**The isotope effect and the kinetic-energy factor $\Delta K$**

Dear colleague,

The ratio of two tracer diffusivities tells you how much of the kinetic energy of a jump belongs to the jumping atom. Here is the derivation for a bcc metal line in which atoms move by exchange with single vacancies. Tracer $a$ has mass $m_a$, tracer $b$ has mass $m_b>m_a$, and I measure their difference by

$$\varepsilon=\left(\frac{m_b}{m_a}\right)^{1/2}-1 .$$

**Premises**

1. Nuclei move classically, and both isotopes have the same potential energy.
2. The exchange rate $w$ of a tracer with a neighbouring vacancy follows from harmonic transition-state theory (Vineyard). The vibrating region has $N$ coordinates and fixed surroundings, so it has no zero-frequency modes. Its saddle point has one unstable mode.
3. The tracer and one vacancy share a large, periodic, cubic cell of the bcc crystal. Successive vacancy jumps are independent of earlier ones, given the present positions.
4. The rates at which the vacancy exchanges with host atoms do not depend on the tracer mass.

**Step 1: the masses in the Vineyard products**

With $\omega_i$ the angular frequencies at the minimum, $\omega'_j$ the real ones at the saddle and $\Delta V$ the barrier, the rate is

$$w=\frac{1}{2\pi}\,\frac{\prod_{i=1}^{N}\omega_i}{\prod_{j=1}^{N-1}\omega'_j}\;e^{-\Delta V/k_BT}.$$

Let $A$ and $B$ be the matrices of second derivatives of the potential at the minimum and at the saddle, and $M$ the diagonal mass matrix. The squared frequencies are the eigenvalues of $M^{-1}A$ and $M^{-1}B$. At the saddle one eigenvalue is negative; call it $-\Omega^2$ with $\Omega>0$. A product of eigenvalues is a determinant, so

$$\prod_{i=1}^{N}\omega_i^2=\frac{\det A}{\det M},\qquad \Omega^2\prod_{j=1}^{N-1}\omega_j'^2=\frac{|\det B|}{\det M}.$$

Dividing the first by the second cancels $\det M$. After the square root,

$$w=\frac{\Omega}{2\pi}\left(\frac{\det A}{|\det B|}\right)^{1/2}e^{-\Delta V/k_BT}.$$

By premise 1, $A$, $B$ and $\Delta V$ are the same for both isotopes. Hence $w_a/w_b=\Omega_a/\Omega_b$.

**Step 2: how $\Omega$ responds to the tracer mass**

The unstable mode has a displacement vector $u$ that obeys

$$Bu=-\Omega^2Mu .$$

Its eigenvalue is the single negative one, hence nondegenerate, and $\Omega$ and $u$ can be differentiated with respect to the tracer mass $m$. Denote this derivative by a dot:

$$B\dot u=-2\Omega\dot\Omega\,Mu-\Omega^2\dot Mu-\Omega^2M\dot u .$$

Multiply from the left by $u^{T}$. Since $B$ and $M$ are symmetric, $u^TB\dot u=-\Omega^2u^TM\dot u$, which cancels the last term. Moreover, $\dot M$ has ones at the three tracer coordinates and zeros elsewhere, so $u^T\dot Mu=|u_1|^2$, where $u_1$ is the tracer's part of $u$. What remains is

$$\frac{\dot\Omega}{\Omega}=-\frac{|u_1|^2}{2\,u^TMu}=-\frac{\Delta K}{2m},\qquad \Delta K=\frac{m|u_1|^2}{\sum_i m_i|u_i|^2},$$

where the sum runs over all atoms of the region.

The meaning of $\Delta K$ follows from motion along the mode. If the displacements are $u\,q(t)$, atom $i$ has kinetic energy $\tfrac12m_i|u_i|^2(dq/dt)^2$. Thus $\Delta K$ is the tracer's share of the kinetic energy in the unstable mode, and $0\le\Delta K\le1$.

**Step 3: the ratio of jump rates**

Since $w$ is proportional to $\Omega$, integration over the mass gives

$$\ln\frac{w_a}{w_b}=\frac12\int_{m_a}^{m_b}\Delta K(m)\,\frac{dm}{m}.$$

For a small mass difference $\Delta K(m)$ is constant to leading order. With $\tfrac12\ln(m_b/m_a)=\ln(1+\varepsilon)=\varepsilon+O(\varepsilon^2)$, this becomes

$$\boxed{\;\frac{w_a}{w_b}-1=\Delta K\left[\left(\frac{m_b}{m_a}\right)^{1/2}-1\right]+O(\varepsilon^2)\;}$$

The integral also gives a bound at finite mass difference. Because $0\le\Delta K(m)\le1$, the logarithm lies between $0$ and $\ln(1+\varepsilon)$, so $0\le w_a/w_b-1\le\varepsilon$.

**Step 4: the correlation factor**

A diffusion experiment sees more than $w$, because after a jump the vacancy sits directly behind the tracer and can take it back.

Label the eight neighbour sites of the tracer by $s=(s_x,s_y,s_z)$ with each component $\pm1$. A jump to site $s$ displaces the tracer by $\tfrac12a_Ls$, where $a_L$ is the lattice parameter. Let $H_i$ be the expected $x$ component, in units of $a_L/2$, of the next tracer jump when the vacancy is at site $i$, and $k_{ij}$ the rate of vacancy jumps from $i$ to $j$ by exchange with host atoms. Averaging over the first event gives

$$w(s_x-H_i)+\sum_jk_{ij}(H_j-H_i)=0$$

for a neighbour site $i$, and the same equation without the $w$ term for any other site. In the finite cell the vacancy reaches the neighbour shell with certainty, so the equations for the other sites fix their $H_j$ as linear combinations of the values on the shell. Eliminating them leaves eight equations,

$$w(s_x-H)=GH ,$$

with a matrix $G$ that contains neither $w$ nor, by premise 4, the tracer mass.

Symmetry solves them. Every function on the eight sites is a combination of $1,s_x,s_y,s_z,s_xs_y,s_xs_z,s_ys_z,s_xs_ys_z$. The mirror planes through the tracer leave $G$ unchanged, so $Gs_x$ is odd in $s_x$ and even in $s_y$ and $s_z$. Of the eight functions only $s_x$ has this parity, hence $Gs_x=g\,s_x$ and

$$H=\frac{w}{w+g}\,s_x .$$

The number $g$ is positive. At a site with $s_x=1$, $g$ equals the rate of leaving that site by host exchanges, times one minus the mean $s_x$ at the next arrival on the shell. That mean is below one, since arrival at $s_x=-1$ is possible.

By cubic symmetry the same $g$ holds for $y$ and $z$. After a jump along $n$ the vacancy is at $s=-n$, so the mean next jump vector is $\tau$ times the previous one, with

$$\tau=-\frac{w}{w+g},\qquad -1<\tau<0 .$$

Each jump leaves the vacancy directly behind the tracer, so the argument repeats: jumps $j$ steps apart have mean scalar product $\tau^jd^2$, where $d$ is the jump length. For $n_J$ jumps with total displacement $R$,

$$\frac{\langle R^2\rangle}{n_Jd^2}=1+2\sum_{j=1}^{n_J-1}\left(1-\frac{j}{n_J}\right)\tau^j\;\longrightarrow\; f=\frac{1+\tau}{1-\tau}=\frac{g}{2w+g}$$

as $n_J\to\infty$. This $f$ is the correlation factor.

Step 4 makes $f$ a function of the ratio $w/g$ alone, which is plotted here. The factor is close to 1 when the tracer exchanges slowly compared with $g$, and it falls towards 0 when the tracer exchanges fast and the vacancy mostly takes it back. The horizontal line marks $f=$ 0.727, the value given for the tungsten line in the illustration below; the curve meets it at $w/g=$ 0.188.

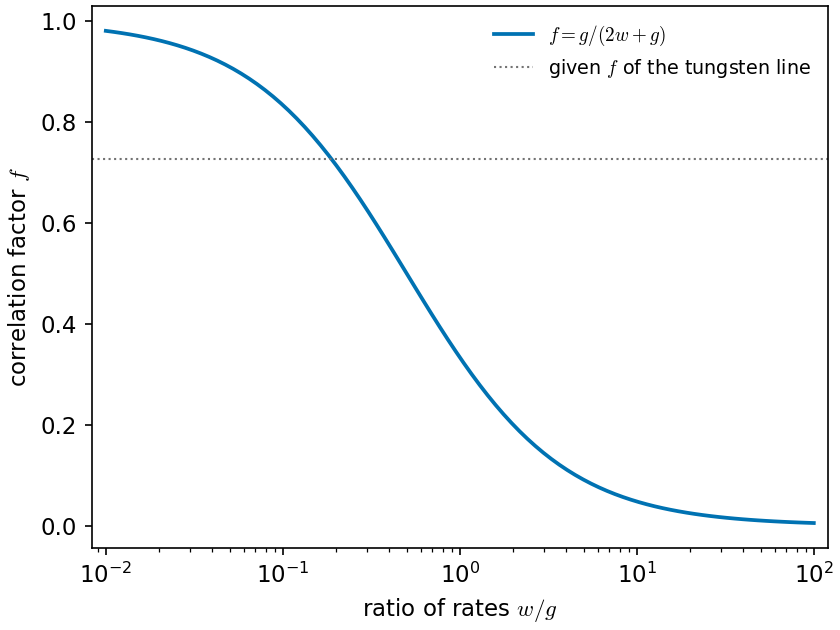

**Step 5: from jump rates to diffusivities**

Let $p$ be the equilibrium probability that a given neighbour site is vacant. The tracer then jumps at the mean rate $8pw$, and its diffusivity is

$$D=\tfrac16\,(8pw)\,d^2f .$$

Classical equilibrium probabilities of positions depend on the potential energy and not on the masses, so $p$ is common to both tracers. Inserting $f_a=g/(2w_a+g)$ and $f_b=g/(2w_b+g)$,

$$\frac{D_a}{D_b}-1=\frac{w_a(2w_b+g)}{w_b(2w_a+g)}-1=\frac{g\,(w_a-w_b)}{w_b(2w_a+g)}=f_a\left(\frac{w_a}{w_b}-1\right).$$

Define the measured isotope effect as

$$E=\frac{D_a/D_b-1}{(m_b/m_a)^{1/2}-1}.$$

For self-diffusion, let both tracer masses approach the host mass. Then $f_a$ tends to the correlation factor $f$ of the pure crystal, and the boxed result gives

$$\boxed{\;E=f\,\Delta K\le f\;}$$

to leading order in the mass difference. At finite mass difference the bound of Step 3 gives $0\le E\le f_a$.

**A numerical illustration**

Take a model tungsten contact line, assumed to be a bcc crystal that satisfies the four premises, with the given correlation factor $f=$ 0.727. The host atoms have mass 184 amu and the tracers have masses 182 amu and 186 amu. Suppose your reading, invented for this example, is $D_a/D_b=$ 1.0071.

The mass factor is $\varepsilon=$ 0.0109, so the isotope effect is

$$E=\frac{D_a/D_b-1}{\varepsilon}=0.650.$$

This is below $f$, as the single-vacancy mechanism requires to leading order. Dividing by the correlation factor gives

$$\Delta K=\frac{E}{f}=0.894.$$

In this model the jumping atom carries 89.4 percent of the kinetic energy of the unstable mode, and the atoms around it carry the other 10.6 percent.